# Intermediate Hamiltonians and their exact main roots

## Premises

**Student:** An intermediate Hamiltonian is built with energy denominators that have been altered by hand, and yet some of its roots are supposed to be exact. I don't see how both can be true. What are you assuming?

**Lecturer:** Three things. First, the Hamiltonian $H$ is a Hermitian matrix of finite dimension, whose elements may be complex. For a heavy atom, take the no-pair Dirac–Coulomb Hamiltonian at fixed electron number, in an orthonormal basis of configurations built from finitely many positive-energy spinors. "Exact" will mean equal to an eigenvalue of this matrix.

Second, the basis is divided into three groups: a main space with projector $P_m$ and dimension $M$, an intermediate or buffer space with projector $P_i$ and dimension $N_i$, and an outer space with projector $Q$ and dimension $N_Q$. The model space is the sum of the first two:

$$P=P_m+P_i,\qquad P+Q=1 .$$

We write $H=H_0+V$ with $H_0$ diagonal. On the main space $H_0$ has the single value $E_0$, any spread of the main levels being put into $V$. All its other diagonal elements $\varepsilon$ lie above $E_0$. The perturbation $V$ is proportional to a parameter $\lambda$, which counts orders and equals 1 for the problem itself. Subscripts denote blocks, as in $V_{Qi}=QVP_i$, and $D=QH_0Q$. Because $H_0$ is diagonal, the off-diagonal blocks of $H$ are those of $V$.

Third, there are $M$ orthonormal eigenvectors,

$$H\psi_k=E_k\psi_k,\qquad k=1,\dots,M,$$

whose projections $P_m\psi_k$ are linearly independent. These are the main states.

**Student:** The third premise concerns states you haven't found yet. Why should it hold?

**Lecturer:** For small $\lambda$ it follows from the second. The level $E_0$ is separated from the rest of the spectrum of $H_0$, so the span of the $M$ states that emerge from it tends to the main space as $\lambda\to0$. At larger $\lambda$ we assume this independence for the states that we take as main states.

## The ordinary effective Hamiltonian and its intruders

**Student:** Why not construct an ordinary effective Hamiltonian on all of $P$ and have every root right?

**Lecturer:** Let us build both objects from the same parts and see where they differ. Take any matrix $X=QXP$ that maps the model space into the outer space. Define a wave operator and a model-space Hamiltonian by

$$\Omega=P+X,\qquad H_I=PH\Omega=H_{PP}+V_{PQ}X. \tag{1}$$

Now compare $H\Omega$ with $\Omega H_I$. Their $P$ rows agree by the definition of $H_I$. The $Q$ rows of the first are $V_{QP}+H_{QQ}X$, and those of the second are $XH_I$. Hence

$$H\Omega-\Omega H_I=R,\qquad R=V_{QP}+H_{QQ}X-XH_I. \tag{2}$$

If $H_I\phi=E\phi$ for a nonzero vector $\phi$ of the model space, then

$$(H-E)\,\Omega\phi=R\phi. \tag{3}$$

The vector $\Omega\phi$ is not zero, since $P\Omega\phi=\phi$. So it is an eigenvector of $H$ with eigenvalue $E$ if and only if $R\phi=0$.

The ordinary effective Hamiltonian demands $R=0$ on the whole model space, which is the Bloch equation. To first order in $\lambda$ it reads $V_{QP}+DX-X\,PH_0P=0$. For a model state $p$ and an outer state $q$ this gives

$$X_{qp}=\frac{V_{qp}}{\varepsilon_p-\varepsilon_q}+O(\lambda^2). \tag{4}$$

**Student:** That is ordinary perturbation theory. What is wrong with it?

**Lecturer:** Nothing in the premises keeps a buffer level away from an outer level. Isolate such a pair, with spacing $\delta=\varepsilon_q-\varepsilon_p$ and coupling $\lambda v$. Its eigenvalues are

$$E_\pm=\frac{\varepsilon_p+\varepsilon_q}{2}\pm\sqrt{\frac{\delta^2}{4}+\lambda^2|v|^2}.$$

The square root has branch points at the imaginary values $\lambda=\pm\mathrm{i}\,\delta/(2|v|)$, so the power series in $\lambda$ has radius of convergence $|\delta|/(2|v|)$. When $|\delta|<2|v|$, the series for this pair diverges at $\lambda=1$. An outer state that comes so close is called an intruder. Its small denominator enters $H_I$ through (4), even if the main states lie far below both members of the pair.

## Asking for less

**Student:** Then move the buffer into $Q$, and the small denominator is gone.

**Lecturer:** That would also move the main–buffer coupling $V_{mi}$ into the perturbation series. While the buffer stays in $P$, this coupling is part of $H_{PP}$, and diagonalising $H_I$ includes it to all orders. So we keep the space and weaken the demand. We ask that the wave operator reconstruct the main states, and ask nothing else:

$$\Omega P\psi_k=\psi_k,\qquad k=1,\dots,M. \tag{5}$$

Apply $PH$ to both sides and use (1):

$$H_I\,P\psi_k=PH\psi_k=E_k\,P\psi_k. \tag{6}$$

An $H_I$ with this property is an intermediate Hamiltonian. Its $M$ roots $E_k$ are the main roots, and its other $N_i$ roots are the buffer roots.

**Student:** And now you will say that the buffer columns of $X$ are free. But $P\psi_k$ has buffer components, so those columns appear in (5).

**Lecturer:** They appear, and they are free provided that the main columns respond. Split $X$ into $X_m=XP_m$ and $X_i=XP_i$. By the third premise the vectors $P_m\psi_k$ form a basis of the main space. There are therefore unique matrices $Y$ and $Z$ such that

$$P_i\psi_k=Y\,P_m\psi_k,\qquad Q\psi_k=Z\,P_m\psi_k \tag{7}$$

for every $k$. They are determined by the main states and contain no reference to $X$.

The $P$ rows of (5) hold identically. Its $Q$ rows say that $(X_m+X_iY-Z)P_m\psi_k=0$. A matrix that annihilates a basis is zero, so (5) is equivalent to

$$X_m=Z-X_iY. \tag{8}$$

These are $N_QM$ equations for the $N_Q(M+N_i)$ elements of $X$. Choose $X_i$ as you please, and there is one $X_m$ that completes it.

## Where the freedom goes

**Student:** But $X_i$ stands in $H_I$. If I change it, won't the spectrum notice?

**Lecturer:** It may, and we can find which part of it can change. Define an $M\times M$ matrix

$$K=H_{mm}+V_{mi}Y+V_{mQ}Z. \tag{9}$$

With (7), the main rows of $H\psi_k=E_k\psi_k$ become $K\,P_m\psi_k=E_k\,P_m\psi_k$. Thus the eigenvalues of $K$ are the $E_k$, and $K$ does not contain $X_i$.

Next put $\Phi=P_m+Y$, so that $P\psi_k=\Phi P_m\psi_k$. Equation (6) then says that $H_I\Phi$ and $\Phi K$ agree on every $P_m\psi_k$, and therefore

$$H_I\Phi=\Phi K. \tag{10}$$

Order the model space as main, then buffer, and change basis with

$$T=\begin{pmatrix}1&0\\ Y&1\end{pmatrix},\qquad T^{-1}=\begin{pmatrix}1&0\\ -Y&1\end{pmatrix}.$$

The first block column of $T$ is $\Phi$, so (10) supplies the first block column of $H_IT$. The second is the buffer column of (1):

$$H_IT=\begin{pmatrix}K&V_{mi}+V_{mQ}X_i\\ YK&H_{ii}+V_{iQ}X_i\end{pmatrix}.$$

Multiplication by $T^{-1}$ subtracts $Y$ times the upper row from the lower row. The lower left block cancels, and the lower right block becomes

$$B=H_{ii}-YV_{mi}+\left(V_{iQ}-YV_{mQ}\right)X_i. \tag{11}$$

A similarity transformation preserves the characteristic polynomial, and the determinant of a block triangular matrix is the product of the determinants of its diagonal blocks. Hence

$$\det(E-H_I)=\det(E-B)\,\prod_{k=1}^{M}(E-E_k). \tag{12}$$

This is the central result. For every $X_i$ completed according to (8), the main roots are exact. The whole dependence of the spectrum on $X_i$ sits in $B$.

**Student:** Your $H_I$ need not be Hermitian. Doesn't that spoil it?

**Lecturer:** No step assumed that it is. The main roots are real because they are eigenvalues of $H$. The projections $P\psi_k$ need not be orthogonal: the argument rests on the linear independence of the main-space projections $P_m\psi_k$.

## Shifting the denominators

**Student:** How does the freedom get rid of the intruder?

**Lecturer:** We spend it on the denominators. Choose an energy $s\ge0$ and set

$$X_i=G_sV_{Qi},\qquad G_s=(E_0-s-D)^{-1}. \tag{13}$$

This is (4) with each buffer level lowered, in the denominator, by the shift $\Delta_p=\varepsilon_p-E_0+s$. If $g>0$ is the gap between $E_0$ and the lowest outer level, every denominator in (13) has magnitude at least $g+s$, however close $\varepsilon_p$ is to $\varepsilon_q$.

Write $G$ for $G_s$ at $s=0$. As a first approximation to the main columns take (4), that is, $X_m=GV_{Qm}$. For $s=0$ all columns then share the same resolvent, and (1) becomes the Hermitian matrix

$$H_I^{[1]}=PHP+PVQ\,(E_0-QH_0Q)^{-1}\,QVP. \tag{14}$$

**Student:** That $X_m$ is a truncation, so (12) does not apply to (14). And the correct $X_m$ in (8) requires $Y$ and $Z$, which come from the answer. The argument looks circular.

**Lecturer:** You are right that (12) does not apply to (14). To break the circle we need an equation for $X_m$ that does not presuppose the main states. For a trial $X$, take an $M$-dimensional invariant subspace of $H_I$ with a basis of the form $\Phi=P_m+Y$. Then $H_I\Phi=\Phi K$ with $K=P_mH_I\Phi$, and we put $Z=X\Phi=X_m+X_iY$. These are now trial values of $Y$, $K$ and $Z$. From (2),

$$R\Phi=V_{Qm}+V_{Qi}Y+(D+V_{QQ})Z-ZK. \tag{15}$$

By (3), the subspace yields eigenvectors of $H$ when this vanishes. Set it to zero, write $ZK=E_0Z+Z(K-E_0)$, and collect $(E_0-D)Z$ on one side:

$$Z=G\left[V_{Qm}+V_{Qi}Y+V_{QQ}Z-Z(K-E_0)\right]. \tag{16}$$

Keep $X_i$ fixed at (13), start from $X_m=GV_{Qm}$, and repeat the following pass.

1. Form $H_I$ from (1). Obtain $Y$ and $K$ from the invariant subspace of the $M$ roots that emerge from $E_0$.
2. Put $Z=X_m+X_iY$ into the right side of (16), and call the result $Z'$.
3. Replace $X_m$ by $Z'-X_iY$.

At a fixed point $Z'=Z$, so $R\Phi=0$. Then (2) gives $H\,\Omega\Phi=\Omega\Phi\,K$. The columns of $\Omega\Phi$ span an invariant subspace of $H$, and the eigenvalues of $K$ are exact. That fixed point is what "full order" means.

**Student:** Provided the passes converge. Perhaps the intruder has just been hidden in the iteration.

**Lecturer:** Follow an error through one pass at small $\lambda$. The quantities $X_m$, $X_i$, $Y$, $Z$ and $K-E_0$ are all of order $\lambda$. Let $X_m$ differ from (8) by an amount of size $\eta$. By (1), $H_I$ is wrong by $O(\lambda\eta)$. The main roots are separated from the buffer roots by the gap in $H_0$, so their invariant subspace depends smoothly on the matrix. Hence $Y$ and $K$ are wrong by $O(\lambda\eta)$, and $Z$ by $O(\eta)$.

On the right side of (16), each of $Y$, $Z$ and $K-E_0$ is multiplied by a factor of order $\lambda$. So $Z'$ is wrong by $O(\lambda\eta)$, and so is the new $X_m$. Each pass multiplies the error by a factor of order $\lambda$, and for sufficiently small $\lambda$ the passes converge.

These estimates contain the gaps from $E_0$ to the buffer levels and to the outer levels. The difference $\varepsilon_p-\varepsilon_q$ between a buffer level and an outer level occurs in none of them. They hold even if the two levels coincide, and in this sense the intruder is removed.

**Student:** Then how good is the first pass?

**Lecturer:** Insert (13) and (16) into (8), and subtract the starting value:

$$X_m-GV_{Qm}=(G-G_s)V_{Qi}Y+GV_{QQ}Z-GZ(K-E_0). \tag{17}$$

Each term is of order $\lambda^2$, and $H_I$ carries one more factor of $V$. The first pass therefore gives $K$ with an error of order $\lambda^3$, and pass $n$ gives it with an error of order $\lambda^{n+2}$. In particular, (14) is correct for $K$ through second order. The first term of (17) shows that the error of a truncated calculation depends on $s$. It vanishes for $s=0$, the choice made in (14).

**Student:** Couldn't I do something simpler: shift the buffer columns, and solve the unaltered Bloch equation $RP_m=0$ for the main ones?

**Lecturer:** Then $R\Phi=RP_iY$ would be left over. Insert (13) into (2), for a buffer state $p$ and to first order:

$$R_{qp}=V_{qp}+(\varepsilon_q-\varepsilon_p)X_{qp}+O(\lambda^2)=-\Delta_pX_{qp}+O(\lambda^2).$$

The second equality uses $V_{qp}=(E_0-s-\varepsilon_q)X_{qp}$. So the shift leaves a residual in the buffer columns, and $Y$ carries it into the main states. Unless $RP_iY$ vanishes, your reconstructed vectors fail the test (3), however accurately you solve your equation. Equation (16) imposes $RP_m=-RP_iY$ instead, which cancels that residual.

## The buffer roots

**Student:** Once everything has converged, do the buffer roots forget the shift too?

**Lecturer:** They keep it. At full order $Y$ is independent of $s$, and $dG_s/ds=G_s^2$. Differentiating (11) gives

$$\frac{dB}{ds}=\left(V_{iQ}-YV_{mQ}\right)G_s^2V_{Qi}. \tag{18}$$

The sum of the buffer roots is the trace of $B$. Since $Y$ is of order $\lambda$,

$$\frac{d}{ds}\operatorname{tr}B=\sum_{p\in P_i}\sum_{q\in Q}\frac{|V_{qp}|^2}{(E_0-s-\varepsilon_q)^2}+O(\lambda^3).$$

For small $\lambda$ this is positive whenever the buffer couples to the outer space. The spectrum of $H$ does not depend on $s$, so a root that moves with $s$ cannot be read as an energy level of $H$.

## A model for the electron affinity of bismuth

**Student:** Show me a case with a real intruder in it.

**Lecturer:** Take a four-state model of Bi⁻ in one symmetry block, with total angular momentum $J=2$ and even parity. We assign $6p_{1/2}^2\,6p_{3/2}^2$ to the main state $m$. The buffer state $i$ is $6p_{1/2}\,6p_{3/2}^3$, with one electron promoted across the spin–orbit gap. There are two outer states: $a$, placed just above the buffer, and $b$, placed far above it.

The ground-state energy of neutral Bi is the fixed zero of the model. The electron affinity, the neutral energy minus the anion energy, is then $\mathrm{EA}=-E_1$. All the matrix elements below are assumed parameters, so the results belong to the model and not to the real ion. They are in eV, with $H_0$ on the diagonal and $V$ off it.

| | $m$ | $i$ | $a$ | $b$ |
|---|---|---|---|---|
| $m$ | −0.6 | 0.4 | 0.2 | 1.0 |
| $i$ | 0.4 | 1.2 | 0.3 | 0.5 |
| $a$ | 0.2 | 0.3 | 1.25 | 0.4 |
| $b$ | 1.0 | 0.5 | 0.4 | 6.0 |

Direct diagonalisation gives the eigenvalues -0.80574, 0.933, 1.471 and 6.251 eV. Our $H_I$ is a $2\times2$ matrix, with roots

$$\tfrac12\left[\operatorname{tr}H_I\pm\sqrt{(\operatorname{tr}H_I)^2-4\det H_I}\right].$$

The lower root is $K$, and the first row of (10) gives $Y=[K-(H_I)_{mm}]/(H_I)_{mi}$.

**Student:** First try it without any shift.

**Lecturer:** The isolated pair $i$, $a$ has a radius of convergence of 0.0833, which is less than 1. Equation (4) gives $X_{ai}$ = -6.00. With (4) in all columns, the discriminant of $H_I$ is negative, and the roots are complex: their real part is −0.713 eV and their imaginary parts are ±0.510 eV. The unshifted second-order effective Hamiltonian yields no real electron affinity for this model.

Now use (13) and run the passes. The table lists $-K$ in eV, and its first entry for $s=0$ comes from (14).

| Pass | $s=0$ | $s$ = 2 eV |
|---|---|---|
| 1 | 0.81724 | 0.82149 |
| 2 | 0.80245 | 0.80161 |
| 3 | 0.80643 | 0.80651 |
| 4 | 0.80558 | 0.80559 |

The two columns start from different values, as (17) implies. In both the error falls with every pass, and after four passes both lie within 1 meV of the affinity from direct diagonalisation.

**Student:** And at the fixed point itself?

**Lecturer:** The lowest eigenvector gives $Y$ = -0.1592, $Z_a$ = -0.0483 and $Z_b$ = -0.1324, and these satisfy (16). For each shift we take $X_i$ from (13) and $X_m$ from (8), and diagonalise $H_I$:

| $s$ (eV) | $X_{ai}$ | $X_{am}$ | Main root (eV) | Buffer root (eV) |
|---|---|---|---|---|
| 0 | -0.1622 | -0.0741 | -0.80574 | 1.160 |
| 2 | -0.0779 | -0.0607 | -0.80574 | 1.199 |
| 10 | -0.0253 | -0.0523 | -0.80574 | 1.235 |

**Student:** So both columns of the wave operator change with the shift, and the changes cancel in the main root. The buffer root rises by 75 meV across the table, and in all three rows it lies strictly between the second and third eigenvalues of $H$, so it is neither of them.

**Lecturer:** Yes. That root is the number $B$ of (11), and it carries the whole dependence of the spectrum on the shift. The other factor of (12) gives the model's electron affinity, 0.80574 eV, for every $s\ge0$.

The change of each root from its value at $s=0$ is plotted against the shift, with all matrix elements of the model held fixed. At full order the buffer root climbs steadily, by 75 meV at $s$ = 10 eV, while the main root stays at -0.80574 eV. After only one pass the main root still drifts downward with $s$, because a truncated $X_m$ does not satisfy (8).

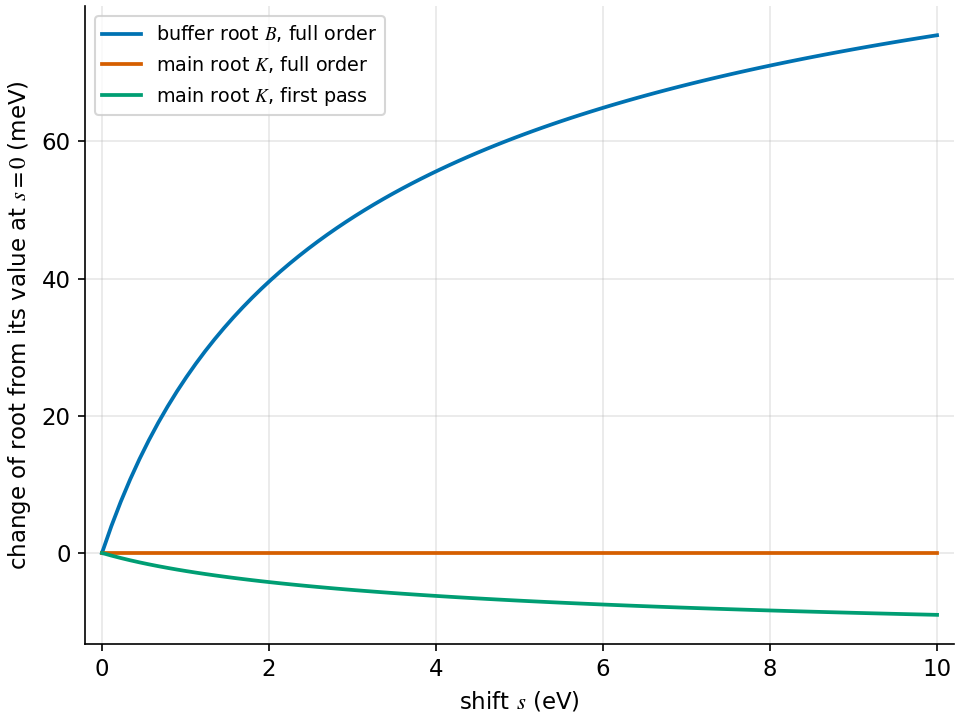

